LIGHT-INDUCED CONICAL INTERSECTION: WHAT MOVES IT, WHAT DOES NOT

Question
A diatomic sits in a single-mode cavity whose photon energy matches an electronic transition at some bond length. Four things are changed, one at a time:
(1) the photon energy, (2) the mode volume, (3) the loop traced by the nuclei, (4) the nuclear mass.
How do the crossing point, the gap, the derivative coupling and the geometric phase respond?

Premises
- One molecule, one lossless mode, one linear polarisation fixed in space. The field is uniform over the molecule.
- Two electronic states g and e, with real wavefunctions. The transition dipole μ lies along the molecular axis (parallel transition).
- Rotating-wave approximation, no permanent dipoles, no dipole self-energy. The space is |e,0⟩, |g,1⟩; the second label counts photons.
- Energies are measured from the minimum of V_g, with the zero-point energy of the mode subtracted.
- R = bond length, θ = angle between axis and polarisation. The azimuth is held fixed.

Result to be used
With Δ(R) = V_e − V_g − ħω_c and g = μ√(ħω_c/(2ε₀V)), the Hamiltonian is

H = ½(V_e + V_g + ħω_c)·1 + [[Δ/2, g cosθ], [g cosθ, −Δ/2]]

W± = ½(V_e + V_g + ħω_c) ± ½√(Δ² + 4g²cos²θ)

The root is zero if and only if both squares are zero. For g ≠ 0 this means Δ(R_c) = 0 and θ = π/2.

Mixing angle χ: Δ/2 = r cosχ, g cosθ = r sinχ, with r half the gap. Then
|+⟩ = (cos χ/2, sin χ/2), |−⟩ = (−sin χ/2, cos χ/2), ⟨−|∇+⟩ = ½∇χ.
The basis states add nothing to this coupling: their photon numbers differ, and real normalised electronic states have no diagonal derivative term.

Model
A model of the Li₂ X–A transition; its numbers belong to the model, not to the real molecule. Two harmonic wells with the same force constant k:
V_g = ½k(R − R_g)², V_e = T + ½k(R − R_e)².
Assumed: k = 2 eV/Å², R_g = 2.7 Å, R_e = 3.1 Å, T = 1.75 eV, and an R-independent μ = 8 D.
Given: ħω_c = 1.8 eV, V = 1000 nm³.

With d = R_e − R_g the quadratic terms cancel:
Δ = T − ħω_c − kd[R − ½(R_g + R_e)]
R_c = ½(R_g + R_e) + (T − ħω_c)/(kd) = 2.837 Å
g = 21.3 meV

Near the crossing use the lengths x = R − R_c and y = R_c(θ − π/2). To first order
Δ/2 = −ax, g cosθ = −by, a = kd/2, b = g/R_c,
so r = √(a²x² + b²y²): a cone, circular if a = b. Here a/b = 53.4, an elliptical cone.

With x = ρ cosφ, y = ρ sinφ, the coupling along the direction of increasing φ is

τ_φ = (1/2ρ) · ab/(a²cos²φ + b²sin²φ)

- circular cone: 1/(2ρ)
- φ = 0 (bond stretched, θ = π/2): b/(2aρ)
- φ = π/2 (molecule turned, R = R_c): a/(2bρ)

CHANGE 1: photon energy raised by δ = 40 meV, V fixed

Reasoning
- V_e − V_g falls with R, because R_e > R_g. A larger photon energy is matched at a shorter bond: R_c moves inward.
- R_c lies between R_g and R_e. Moving inward climbs the wall of V_e, so the crossing energy rises. The same step descends V_g, and the crossing energy is also V_g + ħω_c, so it rises by less than δ.
- The angle stays at π/2, since for any g ≠ 0 the crossing requires cosθ = 0.
- g grows as √ω_c.

Calculation
δR_c = −δ/(kd) = −0.0500 Å
δW = δ(R_e − R_c)/d + δ²/(2kd²) = 28.8 meV
g is multiplied by √(1 + δ/ħω_c) = 1.011.
Both the larger g and the smaller R_c steepen the cone along y: b = g/R_c grows by 2.92 %.

CHANGE 2: mode volume multiplied by 4, ω_c fixed

Reasoning
- Δ does not contain V. The crossing keeps its place and its energy.
- g ∝ V^(−1/2), so g is halved. Away from θ = π/2, the gap at R = R_c is halved too.
- The derivative coupling has no single sign of response. At φ = π/2 the gap comes from g alone; it shrinks, and the states exchange character over a shorter stretch of R: the coupling rises. At φ = 0 the gap comes from Δ alone and stays, while the mixing produced by a small turn shrinks: the coupling falls.

Calculation
Gap at R = R_c and θ = 80°: 2g|cosθ| goes from 7.38 meV to 3.69 meV.

Coupling at ρ = 0.01 Å, in Å⁻¹:

direction | before | after
φ = 0 | 0.936 | 0.468
φ = π/2 | 2670 | 5340

The first row is halved, the second doubled. The loop integral does not change:
∮ τ_φ ρ dφ = ½∮ dχ = π
for any positive a and b. When χ advances by 2π, |+⟩ and |−⟩ each change sign. That sign is the geometric phase π.

With the mode volume quadrupled, the peak of τ_φ at φ = π/2 is twice as high and narrower than before. The coupling is plotted against the direction from the crossing, at fixed ρ = 0.01 Å and ħω_c = 1.8 eV. The curves meet 0.76° to either side of the peak; beyond that, the larger volume gives the smaller coupling.

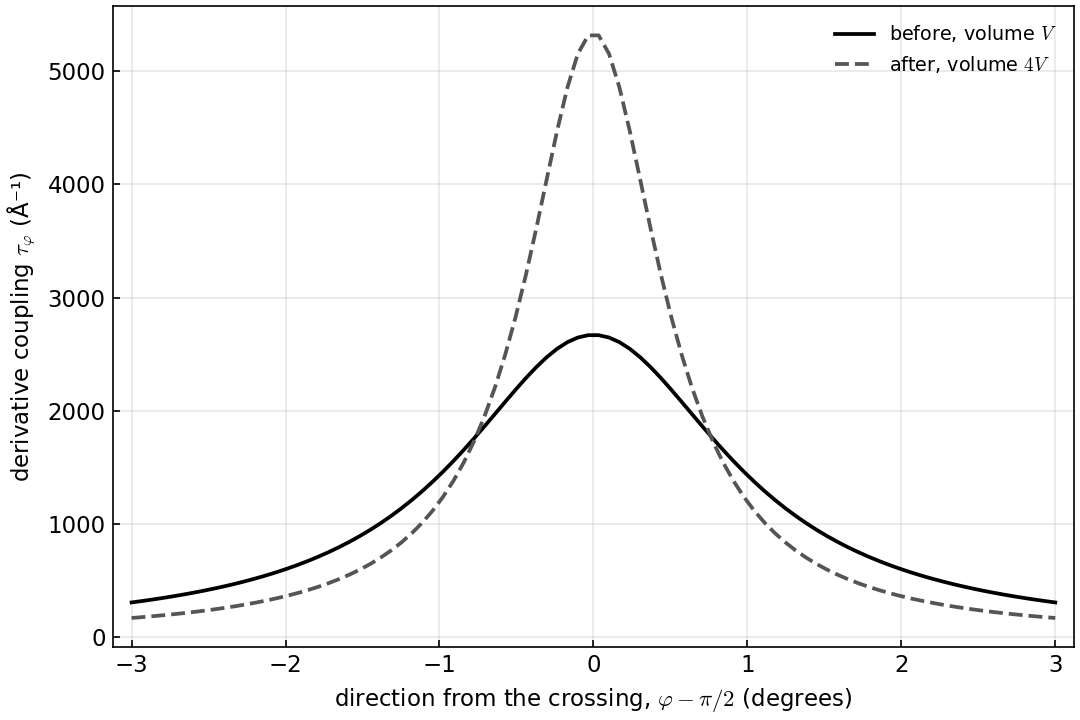

CHANGE 3: the loop is shrunk, then shifted

Reasoning
- Halving ρ about the crossing leaves χ(φ) as it was. The same turn of χ is packed into half the path, so the coupling doubles in every direction and the phase stays π.
- Now shift the circle along R until its centre lies two radii from the crossing. On this loop x > 0 everywhere, so χ swings out and returns without completing a turn. The phase drops from π to 0.

Calculation
At φ = π/2 the halved radius gives 5340 Å⁻¹ in place of 2670 Å⁻¹.
For the shifted loop put x = ρ(2 + cosφ), y = ρ sinφ, where φ now runs about the circle's own centre:

½∮ dχ = ½∫₀^{2π} ab(1 + 2cosφ) / [a²(2 + cosφ)² + b²sin²φ] dφ = 0

The coupling on the shifted loop is not zero point by point; its positive and negative parts cancel.

CHANGE 4: both nuclei changed from ⁶Li to ⁷Li

Further premise: V_g, V_e and μ do not depend on nuclear mass.

Reasoning
- W±, R_c, χ, the derivative coupling and the phase contain no mass. None of them responds.
- The mass enters through the nuclear kinetic energy. Acting on the amplitude f of |+⟩, its first-derivative part that feeds |−⟩ is
−(ħ²/M)⟨−|∇+⟩·∇f, with M the reduced mass, half the atomic mass here.
For a given f, heavier nuclei make this term smaller.

Calculation
With atomic masses 6.015 amu and 7.016 amu, ħ²/M goes from 1.39 to 1.19 meV Å², a fall of 14.3 %.

Summary of responses

change | R_c | g | phase
ħω_c raised | inward | up | π
V raised | none | down | π
loop shrunk about crossing | none | none | π
loop shifted off crossing | none | none | 0
mass raised | none | none | π

In the rows for ħω_c, V and mass, the loop encloses the crossing once before and after the change.